# Fractional charge in a stretched LiF model: five changes and their effects

**Question.** A lithium atom and a fluorine atom are held far apart and described by a density functional whose fragment energies are quadratic in the electron number. What charge passes between them? With what sign and size does it respond to a change of the distance, the donor's ionisation energy, the curvature, the exchange between the fragments, or an applied field?

## The model

**Student:** If ionising lithium costs more than fluorine gives back, the distant atoms are neutral. Why should any charge pass?

**Lecturer:** You have compared two integer states, but a minimisation also tries the states between them. Let us fix the premises. The donor $A$ (Li) hands a trial amount $x$ of an electron to the acceptor $B$ (F), with $0\le x\le1$. Their charges are $+xe$ and $-xe$, where $e>0$, and we call the minimising amount $q$. The nuclei are fixed at a distance $R$. The fragments do not overlap, have no hopping matrix element between them and do not polarise, so they interact as point charges. Energies are measured from the neutral atoms at infinite separation.

With $I_A$ the donor's ionisation energy and $A_B$ the acceptor's electron affinity, define

$$\Delta=I_A-A_B>0,\qquad u=\frac{k}{R},\qquad k=\frac{e^2}{4\pi\varepsilon_0}.$$

Here $k$ is 14.40 eV Å, or 1 in atomic units.

**Student:** Then the neutral pair has energy zero and the ion pair has $\Delta-u$. What should lie between?

**Lecturer:** By the theorem of Perdew, Parr, Levy and Balduz, the ground-state ensemble energy of an isolated fragment is linear in the electron number between adjacent integers, provided the integer energies are convex in that number. For the pair, give the ionic configuration the weight $x$ and the neutral one $1-x$. With no matrix element between them, the energy is the weighted mean,

$$W_{\rm ref}(x)=x(\Delta-u).$$

A straight line has its minimum at an end. This reference therefore switches from ions to neutral atoms as $R$ grows through

$$R_c=\frac{k}{I_A-A_B}.\tag{1}$$

**Student:** So a functional that gets $I_A$ and $A_B$ right must reproduce that switch.

**Lecturer:** Let it get both right, and let it bend the line between the integers. We take the fragment energies to be

$$E_A=xI_A-\tfrac12C_A\,x(1-x),\qquad E_B=-xA_B-\tfrac12C_B\,x(1-x).$$

The constants $C_A$ and $C_B$ are the second derivatives with respect to electron number. Positive values put fractional charges below the straight line, which is the delocalisation error.

Janak's theorem equates the derivative of the self-consistent energy with respect to an orbital's occupation to that orbital's eigenvalue. The donor loses electrons as $x$ grows and the acceptor gains them. At $x=0$ the donor's highest occupied level and the acceptor's lowest unoccupied level are thus

$$\varepsilon_H(A)=-I_A+\tfrac12C_A,\qquad \varepsilon_L(B)=-A_B-\tfrac12C_B.$$

Curvature raises the first and lowers the second, so it can invert their order while both integer energies stay right.

## The transferred charge

**Student:** An inverted order starts the transfer. What stops it?

**Lecturer:** The curvature does, since the donor's level falls as it empties and the acceptor's level rises as it fills. Add the Hartree attraction $-x^2u$ of the two charges, with no exchange or correlation between the fragments for now. Writing $C=C_A+C_B$, we get

$$W(x)=-\delta x+\tfrac12Dx^2,\tag{2}$$

$$\delta=\varepsilon_H(A)-\varepsilon_L(B)=\tfrac12C-\Delta,\qquad D=C-2u.$$

Call $\delta$ the drive and $D$ the stiffness. For $0<\delta<D$ the slope $-\delta+Dx$ vanishes inside the interval, at a minimum:

$$q=\frac{\varepsilon_H(A)-\varepsilon_L(B)}{C_A+C_B-2k/R},\qquad W_*=-\frac{\delta^2}{2D}.\tag{3}$$

Whenever $\varepsilon_H(A)>\varepsilon_L(B)$, that is $C>2\Delta$, a charge survives at infinite distance:

$$q_\infty=\frac{\delta}{C}=\frac12-\frac{\Delta}{C}.\tag{4}$$

**Student:** But the denominator in (3) vanishes at $R=2k/C$. Your charge diverges.

**Lecturer:** Coming inward, it reaches the bound $q=1$ first. That happens at $D=\delta$, or

$$R_1=\frac{4k}{C+2\Delta}.$$

For $R\le R_1$ the slope is nowhere positive on the interval, so the pair is fully ionic. The condition $C>2\Delta$ gives $2k/C<R_1<R_c$. The reference's jump has become a gradual decline that starts at $R_1$ and ends at $q_\infty$.

**Student:** And if $\delta\le0$? Formula (3) could then give a negative charge.

**Lecturer:** Then it does not apply. With $D>0$ the energy rises from $x=0$, and with $D\le0$ it is concave or linear, so in both cases the minimum lies at an end. The end values are those of the reference, and the switch is at $R_c$. You can see the common end values by rearranging (2):

$$W(x)=W_{\rm ref}(x)-\tfrac12D\,x(1-x).\tag{5}$$

For an interior minimum this form gives

$$q=\frac12+\frac{u-\Delta}{D}.\tag{6}$$

So $q$ exceeds one half inside $R_c$, equals one half at $R_c$, and is below one half outside.

**Student:** How large is the charge for a pair like ours?

**Lecturer:** Take the assumed parameters $I_A$ = 5.5 eV, $A_B$ = 3.5 eV, $C_A$ = 5 eV and $C_B$ = 11 eV. Every number that follows belongs to this model of LiF. The levels are $\varepsilon_H(A)$ = -3.0 eV and $\varepsilon_L(B)$ = -9.0 eV, so the drive is 6.0 eV. We find $R_1$ = 2.88 Å, $R_c$ = 7.20 Å and $q_\infty$ = 0.375.

Our starting point is $R$ = 10 Å, where the reference is neutral and has zero energy. There $u$ = 1.44 eV and $D$ = 13.12 eV, and the functional gives $q$ = 0.457 and $W_*$ = −1.37 eV.

## A rule for predicting the response

**Student:** Must I minimise again for every change?

**Lecturer:** One rule covers them all. Let primes mark the values after a change, and let both minima be interior. Hold the charge at its old value and find the downhill slope of the new energy there. We call it the push:

$$P=\delta'-D'q=(\delta'-\delta)-q\,(D'-D).$$

The second form uses $\delta=Dq$. Since $q'=\delta'/D'$,

$$q'-q=\frac{P}{D'}.\tag{7}$$

The sign of the response is the sign of the push. The first-order estimate of its size is $P/D$, with the old stiffness, and the full answer is that estimate times $D/D'$.

For the energy, let $V=W'(q)-W(q)$ be the change at frozen charge. Sliding to the bottom of the new parabola then releases $\tfrac12D'(q'-q)^2$, so

$$W_*'-W_*=V-\frac{P^2}{2D'}.\tag{8}$$

## Change 1: double the distance

**Student:** The attraction halves, so I expect the charge to halve.

**Lecturer:** The drive contains no $R$. The attraction acts by softening the parabola, and it removes just 2.88 eV from a total curvature of 16 eV. Doubling $R$ leaves $\delta$ alone and raises $D$ by $u$, so $P=-qu$. The charge should fall by the fraction $u/D$, about 11 per cent, which is a change of -0.0502. Because the parabola stiffens, this estimate overstates the fall.

Now calculate. At 20 Å the stiffness is 14.56 eV, and (7) gives a change of -0.0452, to $q'$ = 0.412. With $V=\tfrac12q^2u$, equation (8) raises the energy by 0.136 eV.

**Student:** At least the energy goes to zero as I keep pulling.

**Lecturer:** It does not. Use $1/D=1/C+2u/(CD)$ in (3):

$$W_*=-\frac{\delta^2}{2C}-q_\infty\,q\,\frac{k}{R}\;\simeq\;-\frac{\delta^2}{2C}-\frac{k\,q_\infty^2}{R}\qquad(R\gg 2k/C).\tag{9}$$

The limit is −1.12 eV, below the neutral atoms. It is approached along a spurious Coulomb tail, whereas the reference is flat beyond $R_c$.

**Student:** The charge varies with $R$. Surely the force has an extra term from that.

**Lecturer:** That term is $dq/dR$ times the slope of $W$ with respect to $x$, which vanishes at the minimum. Hence $dW_*/dR=kq^2/R^2$. At our starting point this is an attraction of 0.0301 eV/Å between atoms that, in the reference, exert no force on each other.

## Change 2: bind the donor's electron more tightly

**Student:** Return to the starting point and raise $I_A$ by $s$ = 1 eV at fixed curvatures. The atoms should have been neutral already, so nothing should happen.

**Lecturer:** The reference indeed stays neutral, and its switch moves inward to 4.80 Å. In the functional, however, the donor's level drops by $s$. The drive falls by $s$ and the stiffness is unchanged, so $P=-s$ and charge flows back. With $D'=D$ the estimate $-s/D$ is already the full answer. The energy should rise by somewhat less than $V=qs$, because the backflow recovers $s^2/(2D)$.

The calculation gives a charge change of -0.0762, to $q'$ = 0.381. The energy rises by 0.419 eV, against 0.457 eV at frozen charge.

**Student:** Then a large enough $s$ removes the error.

**Lecturer:** Yes, when $s$ reaches $\delta$. The cost $\Delta$ must grow from 2.0 eV to $C/2$ = 8.0 eV. By (4), at a given total curvature, the pairs with the smallest $\Delta$ keep the largest spurious charge.

## Change 3: reduce the curvature

**Student:** Let me repair the functional instead. I add a DFT+U penalty $\tfrac12Un(1-n)$ on the acceptor, where $n$ is the occupation of its frontier orbital. Less curvature must mean less charge.

**Lecturer:** Take $n=x$, with the other orbitals at integer occupation. The penalty then leaves the integer energies alone and replaces $C_B$ by $C_B-U$. It lowers the drive by $U/2$, but it also lowers the stiffness by $U$. The two effects compete:

$$P=U\left(q-\tfrac12\right),\qquad V=\tfrac12Uq(1-q).$$

The penalty pushes the charge away from one half. By (6), your sign is right outside $R_c$ and wrong inside it. At $R_c$ the charge does not move at all, as long as $C-U>2\Delta$. Since the parabola softens, the first-order estimate will understate the response on both sides.

**Student:** By enough to matter?

**Lecturer:** Take an assumed $U$ = 8 eV, which halves $C$. At the starting point the estimate is -0.0260. The stiffness drops to 5.12 eV, so the full change is -0.0667, larger by a factor of 2.56.

Now apply the same penalty at $R$ = 5 Å, inside $R_c$. There the charge starts at 0.586 and the estimate is 0.0671. The stiffness falls from 10.24 eV to 2.24 eV, and the charge rises by 0.3069 to 0.893.

**Student:** So at the shorter distance my repair makes things worse.

**Lecturer:** It makes them better, because the reference there has $q=1$. On both sides of $R_c$ the charge moves toward the reference, and the gradual decline steepens toward the jump. At infinite distance, (4) gives 0.250 in place of 0.375.

**Student:** Then I set $U=C_B$. The acceptor's energy becomes a straight line and the charge at infinity disappears.

**Lecturer:** The donor's curvature remains, and $C_A$ = 5 eV still exceeds $2\Delta$ = 4.0 eV. That leaves $q_\infty$ = 0.100. The curvatures enter through their sum, which has to fall by at least $C-2\Delta$ = 12.0 eV. From there on $\delta\le0$, and the minimum energy equals that of the reference at every distance, even with curvature left over. Dissociation into neutral atoms therefore does not prove that a functional is linear between the integers.

The decline of the charge steepens toward the reference's jump as the penalty grows, as you can see in this plot of $q$ against $R$ for no penalty, $U=C/2$ and $U=C_B$, with $\Delta$ = 2.0 eV and $C$ = 16 eV held fixed. All three curves pass through one half at $R_c$ = 7.20 Å, so the penalty moves the charge in opposite directions on the two sides. Far out they level off toward 0.375, 0.250 and 0.100, while the reference is neutral.

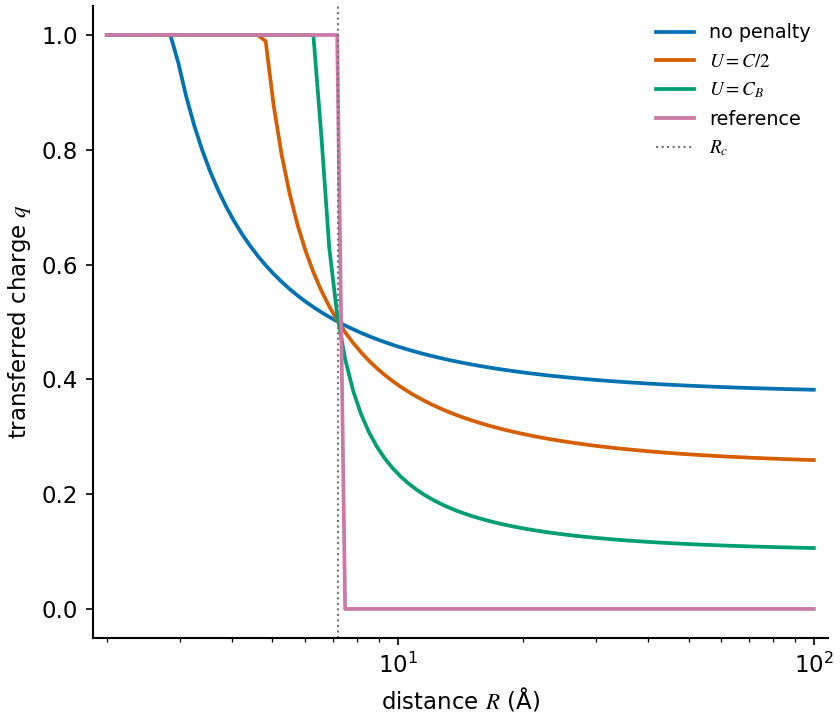

## Change 4: add exchange between the fragments

**Student:** I distrust the $-x^2u$. The reference has $-xu$. Would long-range Fock exchange mend that, and the dissociation with it?

**Lecturer:** Test it with $C_A$ and $C_B$ held fixed, since a change of those is Change 3. Put the transferred electron in one spin orbital,

$$\psi=\sqrt{1-x}\,\phi_A+\sqrt{x}\,\phi_B,$$

where $\phi_A$ and $\phi_B$ are normalised frontier orbitals, and keep every other orbital on a single fragment. The Fock exchange of $\psi$ with itself is minus its Hartree self-energy. The part of that self-energy which connects the fragments is $x(1-x)u$. Including a fraction $b$ of this exchange, as the long-range part of a range-separated hybrid, adds $-b\,x(1-x)u$ to $W$.

**Student:** For $b=1$ the interaction is $-x^2u-x(1-x)u=-xu$. That is the reference's interaction, so the error must shrink.

**Lecturer:** Look at (5). The error is proportional to $C-2u$, so the Hartree term was cancelling part of the fragments' error, and you have removed the cancellation. The drive rises by $bu$ and the stiffness by $2bu$, which gives

$$P=bu\,(1-2q),\qquad V=-bu\,q(1-q).$$

The charge is pushed toward one half and the energy falls. Our starting charge is already near one half, so I predict a small increase.

For an assumed $b$ = 1 the estimate is 0.0094 and the full change is 0.0077. The energy falls by 0.358 eV, further from the reference.

**Student:** Does it at least help at large distance?

**Lecturer:** The added term vanishes with $u$, so $q_\infty$ and the limiting energy are unchanged. To first order in $u$, its effect is its value at $x=q_\infty$, and the tail in (9) becomes

$$-\left[q_\infty^2+b\,q_\infty(1-q_\infty)\right]\frac{k}{R}.$$

For $b=1$ the tail is stronger by the factor $1/q_\infty$ = 2.67. At fixed integer energies, exchange can remove the charge at infinity by lowering the fragments' curvature, but its part between the fragments cannot.

## Change 5: apply a field

**Student:** Our fragments cannot polarise. A weak field should then induce no dipole.

**Lecturer:** It can still move charge from one to the other. Apply a uniform field $\mathcal E$ along the axis, pointing from acceptor to donor, and keep the electrons bound to the two fragments. The dipole $xeR$ points the same way, so the energy gains the term $-xe\mathcal ER$. This is Change 2 with $s=-e\mathcal ER$. The push is $P=e\mathcal ER$, and the charge rises by $e\mathcal ER/D$.

For $\mathcal E$ = 0.1 V/nm at the starting point, the push is 0.100 eV and the charge rises by 0.0076. The reference behaves as you expected. It stays neutral until $e\mathcal ER$ reaches $\Delta-u$, which takes 0.560 V/nm.

**Student:** That change of charge is less than a hundredth of an electron. Why should I care?

**Lecturer:** Because it moves through the whole distance $R$. The dipole is $p=qeR$, so the charge-transfer polarisability at zero field is

$$\alpha_{\rm CT}=\frac{\partial p}{\partial\mathcal E}=\frac{e^2R^2}{D},\qquad \frac{\alpha_{\rm CT}}{4\pi\varepsilon_0}=\frac{kR^2}{C-2k/R}.$$

The polarisability volume is 110 Å³ at the starting point and 396 Å³ at twice the distance. As $D$ tends to $C$ it grows like $R^2$ without bound, while the reference's value is zero beyond $R_c$.

## The responses together

**Student:** Then each prediction needs the push for its sign and the two stiffnesses for its size.

**Lecturer:** Yes, and (8) adds the energy. All rows start from $R$ = 10 Å unless marked, and every minimum in them is interior, as (7) and (8) require.

| Change | Push $P$ (eV) | Estimate $P/D$ | Full $q'-q$ | $W_*'-W_*$ (eV) |
|---|---|---|---|---|
| Distance doubled | -0.659 | -0.0502 | -0.0452 | 0.136 |
| $I_A$ raised by 1 eV | -1.000 | -0.0762 | -0.0762 | 0.419 |
| Penalty $U$ = 8 eV | -0.341 | -0.0260 | -0.0667 | 0.981 |
| Same penalty at 5 Å | 0.687 | 0.0671 | 0.3069 | 0.865 |
| Exchange fraction $b$ = 1 | 0.123 | 0.0094 | 0.0077 | -0.358 |
| Field of 0.1 V/nm | 0.100 | 0.0076 | 0.0076 | -0.046 |

In none of these rows does the reference's charge move, so each charge response is a change in the functional's error in the charge. Without a field, the model separates into neutral atoms if and only if $\varepsilon_H(A)\le\varepsilon_L(B)$, that is, $C_A+C_B\le2(I_A-A_B)$.